# Is $E^*$ the inversion $i$? A wrong count for water

The complete nuclear permutation-inversion (CNPI) group combines permutations of identical nuclei with $E^*$, which reverses all particle positions through the centre of mass. With $n_k$ nuclei in set $k$, its order is $2\prod_k n_k!$.

A *version* is a labelled equilibrium framework, counted up to proper rotations. In a rigid molecule versions do not interconvert, so an element is *feasible* when a proper rotation reproduces its effect on the framework. These elements form the molecular symmetry (MS) group, the stabiliser of a version. The orbit–stabiliser theorem gives the number of versions:

$$N=\frac{2\prod_k n_k!}{|\mathrm{MS}|}.$$

Model H₂O as a rigid isosceles triangle in the $yz$ plane, with point group $C_{2v}$ of order 4. The positions of proton 1, proton 2 and oxygen, measured from the centre of mass, are the columns of

$$A=\begin{pmatrix}0&0&0\\a&-a&0\\b&b&-c\end{pmatrix},\qquad a,b,c>0.$$

## The wrong attempt

**This argument is wrong. Predict which line fails.**

1. The CNPI group is $\{E,(12),E^*,(12)^*\}$.
2. The exchange $(12)$ is reproduced by the rotation $C_2(z)$, so it is feasible.
3. $E^*$ reverses coordinates, so it is the point-group inversion $i$. Since $C_{2v}$ lacks $i$, $E^*$ is unfeasible.
4. Then $(12)^*$ is $C_2(z)\,i=\sigma(xy)$, also absent.
5. Hence $\mathrm{MS}=\{E,(12)\}$ and $N=2$ (**wrong**).

## The symptom

The supposed versions are $A$ and $-A$.

**Predict: can a rotation superpose them, labels included?**

It can. With $C_2(x)=\mathrm{diag}(1,-1,-1)$,

$$C_2(x)A=-A.$$

One version has been counted twice.

The mismatch $D=\|R_x(\theta)A+A\|^2/(4\|A\|^2)$, the normalised sum of squared distances between like-labelled nuclei in $-A$ and in $A$ rotated by $\theta$ about $x$, equals $(1+\cos\theta)/2$ for any $a$, $b$ and $c$. It is largest for the unrotated framework, so $A$ and $-A$ look like different versions. At $\theta=\pi$, the rotation $C_2(x)$, it falls to zero and the two coincide.

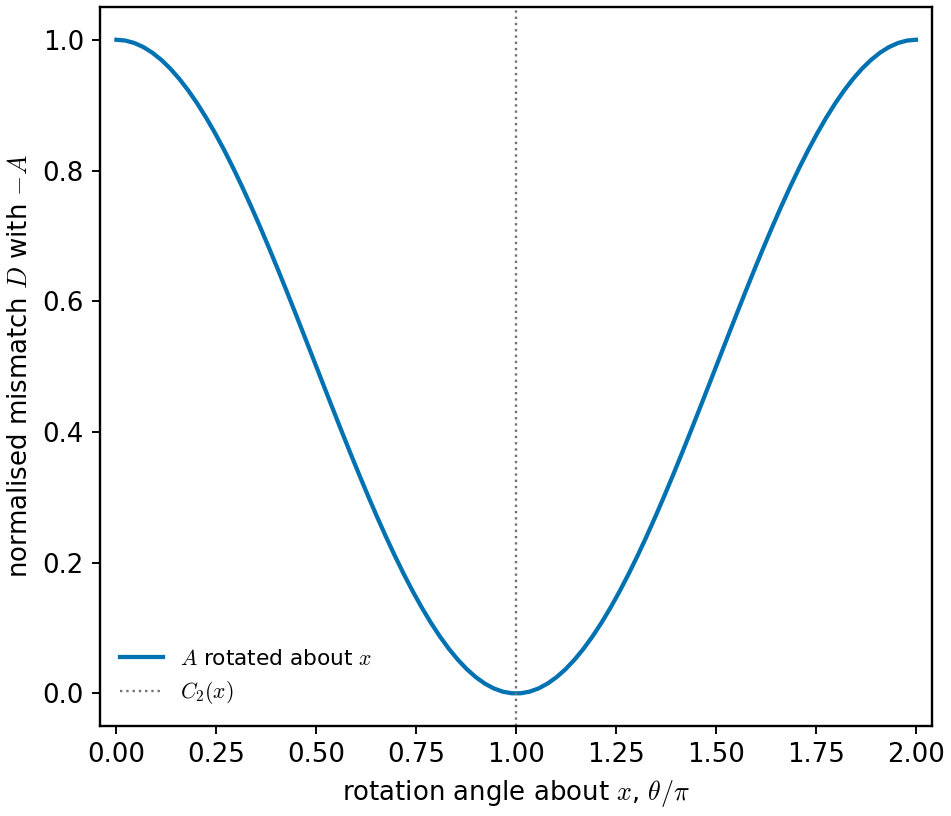

## The faulty line

Line 3 compares the inverted framework with the unrotated one, although feasibility allows a rotation.

**Predict: what remains of the inversion once that rotation is factored out?**

$$-\mathbf 1=C_2(x)\,\sigma(yz),\qquad \sigma(yz)=\mathrm{diag}(-1,1,1).$$

The remainder is the reflection in the molecular plane, which leaves each nucleus in place. This reflection is the point-group partner of $E^*$.

## The mended derivation

Take any rigid nonlinear framework $A$ with point group $G$. A CNPI element sends $A$ to $sAP$, where $P$ permutes identical nuclei and $s=-1$ for starred elements, $+1$ otherwise. Feasibility means

$$sAP=RA,\qquad R\in SO(3).$$

Then $g=sR$ obeys $gA=AP$, so $g$ belongs to $G$ and $\det g=s$. Conversely, each $g\in G$ defines a permutation $P$, and $R=(\det g)\,g$ shows that $(P,\det g)$ is feasible.

The map $g\mapsto(P,\det g)$ preserves products, because $g_1g_2A=AP_1P_2$.

**Predict: where is nonlinearity needed?**

An operation mapped to the identity is a proper rotation fixing every nucleus. It fixes two independent vectors, so it is the identity. Therefore

$$\mathrm{MS}\cong G,\qquad N=\frac{2\prod_k n_k!}{|G|}.$$

For water:

| Element | Partner $g$ | Rotation $R$ |
|---|---|---|
| $E$ | $E$ | $E$ |
| $(12)$ | $C_2(z)$ | $C_2(z)$ |
| $E^*$ | $\sigma(yz)$ | $C_2(x)$ |
| $(12)^*$ | $\sigma(xz)$ | $C_2(y)$ |

In a centrosymmetric molecule, $g=i$ gives $s=-1$ and $R=\mathbf 1$: its partner is $E^*$ combined with the exchange of all opposite nuclei.

## The size of the error

Water's MS group has order 4, and $N=2\cdot2!\cdot1!/4=1$. The slip halves the order to 2 and overcounts the versions by 100%.